## Problem

An Ir/ZrO$_2$ gate is in equilibrium with ideal O$_2$ gas at $T$ = 1000 K. Model it as an ideal metal on a dielectric with a plane of oxygen-vacancy sites at $d$ = 0.5 nm from the metal. Each vacancy gives two electrons to the metal. Treat the vacancies as a dilute, uniform sheet of charge, and the oxide beyond them as field-free.

The following parameters are assumed, so the results are the model's:

- permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ (SI), with $\varepsilon_r$ = 25;
- site density $N$ = 10 nm$^{-2}$;
- zero-field formation free energy $G$ = 0.10 eV, including the electron transfer and the image attraction, excluding configurational entropy;
- vacancy-free effective work function $\Phi_0$ = 5.2 eV.

(a) Derive the effective work function $\Phi_{\rm eff}$.

(b) Evaluate it and check the dilute premise.

(c) Repeat with the oxygen pressure $p$ divided by 10⁶, and find the pinning factor $S=\partial\Phi_{\rm eff}/\partial\Phi_0$ at both pressures.

## Solution

**(a)** Let $n=\theta N$ be the vacancy density per area and $e>0$ the elementary charge. By Gauss's law the field between sheet and metal is $2en/\varepsilon$. Relative to the metal, the sheet and the oxide beyond it acquire the potential

$$V=\frac{2end}{\varepsilon}.$$

Define $\Phi_{\rm eff}$ as the oxide's electron affinity plus the height of its field-free conduction-band edge above the metal's Fermi level. The potential lowers that edge by $\Delta=eV$, so $\Phi_{\rm eff}=\Phi_0-\Delta$.

Formation, field energy and mixing entropy give the free energy per area

$$f=nG+\frac{2e^2n^2d}{\varepsilon}+NkT\,[\theta\ln\theta+(1-\theta)\ln(1-\theta)].$$

Setting $\partial f/\partial n=0$ gives

$$\frac{\theta}{1-\theta}=\exp\left(-\frac{G+2\Delta}{kT}\right).\tag{1}$$

Put $U=4e^2dN/\varepsilon$ and $w=2\Delta/kT=U\theta/kT$. For $\theta\ll1$, equation (1) becomes

$$w\exp w=x,\qquad x=\frac{4e^2dN}{\varepsilon kT}\exp\left(-\frac{G}{kT}\right).$$

The principal Lambert function $W$ is the inverse of $w\exp w$ for $w\ge0$. Hence

$$\boxed{\Phi_{\rm eff}=\Phi_0-\frac{kT}{2}\,W(x)},\qquad \theta=\frac{kT}{U}\,W(x).$$

**(b)** With $kT$ = 0.0862 eV and $e^2/\varepsilon_0$ = 18.1 eV nm,

$U$ = 4 × (18.1 eV nm)(0.5 nm)(10 nm$^{-2}$)/25 = 14.5 eV,

$x$ = (14.5 eV/0.0862 eV) × exp(−1.16) = 52.6.

Then $W$ = 2.90, and $\Delta$ = (0.0431 eV) × 2.90 = 0.125 eV, giving $\Phi_{\rm eff}$ = **5.08 eV**.

The occupancy is $\theta$ = 0.0173, or $n$ = 1.73 × 10¹³ cm$^{-2}$. Solving (1) numerically with the factor $1-\theta$ retained reduces $\Delta$ by 0.44 %.

**(c)** Forming a vacancy releases half an O$_2$ molecule, so $G$ contains $(kT/2)\ln p$ and $x\propto p^{-1/2}$. Now $G$ = −0.495 eV, $x$ = 5.26 × 10⁴ and $W$ = 8.71. Thus $\Delta$ = 0.375 eV and $\Phi_{\rm eff}$ = **4.82 eV**. Here $\theta$ = 0.0518, and retaining $1-\theta$ reduces $\Delta$ by 0.55 %.

The dipole limits itself: $x$ grows by a factor of 1000 but $\Delta$ by a factor of 3.00, because the existing vacancies raise the cost of another by $2\Delta$.

Raising $\Phi_0$ lowers the level that receives the two electrons, so $\partial G/\partial\Phi_0=-2$ and $\partial\ln x/\partial\Phi_0=2/kT$. Differentiating $\ln W+W=\ln x$ gives $dW/d\ln x=W/(1+W)$. Therefore

$$S=1-\frac{W}{1+W}=\frac{1}{1+W}.$$

This gives $S$ = **0.256** at the original pressure and $S$ = **0.103** at the reduced pressure: oxygen loss strengthens the pinning.

Each curve of $\Phi_{\rm eff}$ against $\Phi_0$ bends away from the vacancy-free line and flattens as $x$ passes 1, which happens at $\Phi_0$ = 5.03 eV at the original pressure and already at 4.73 eV at the reduced one. Here $T$ = 1000 K, $d$, $N$ and $\varepsilon_r$ are held fixed, while $G$ follows $\Phi_0$ with $\partial G/\partial\Phi_0=-2$. The slopes at the marked $\Phi_0$ = 5.2 eV are the two pinning factors just found.

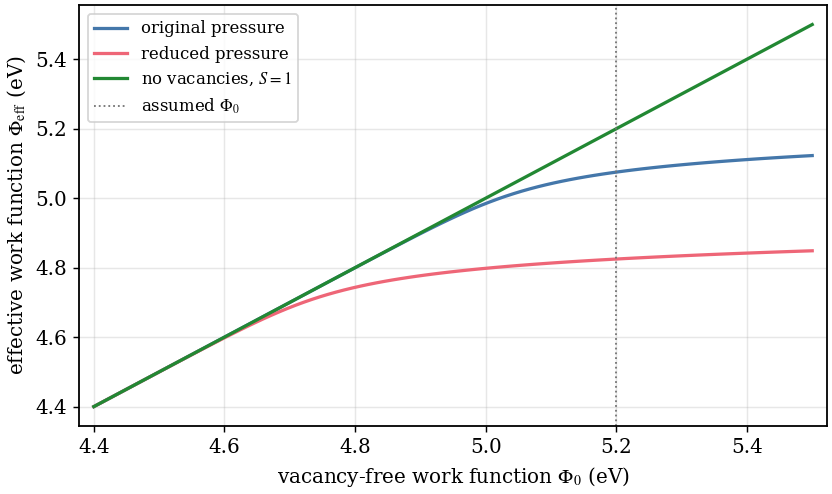

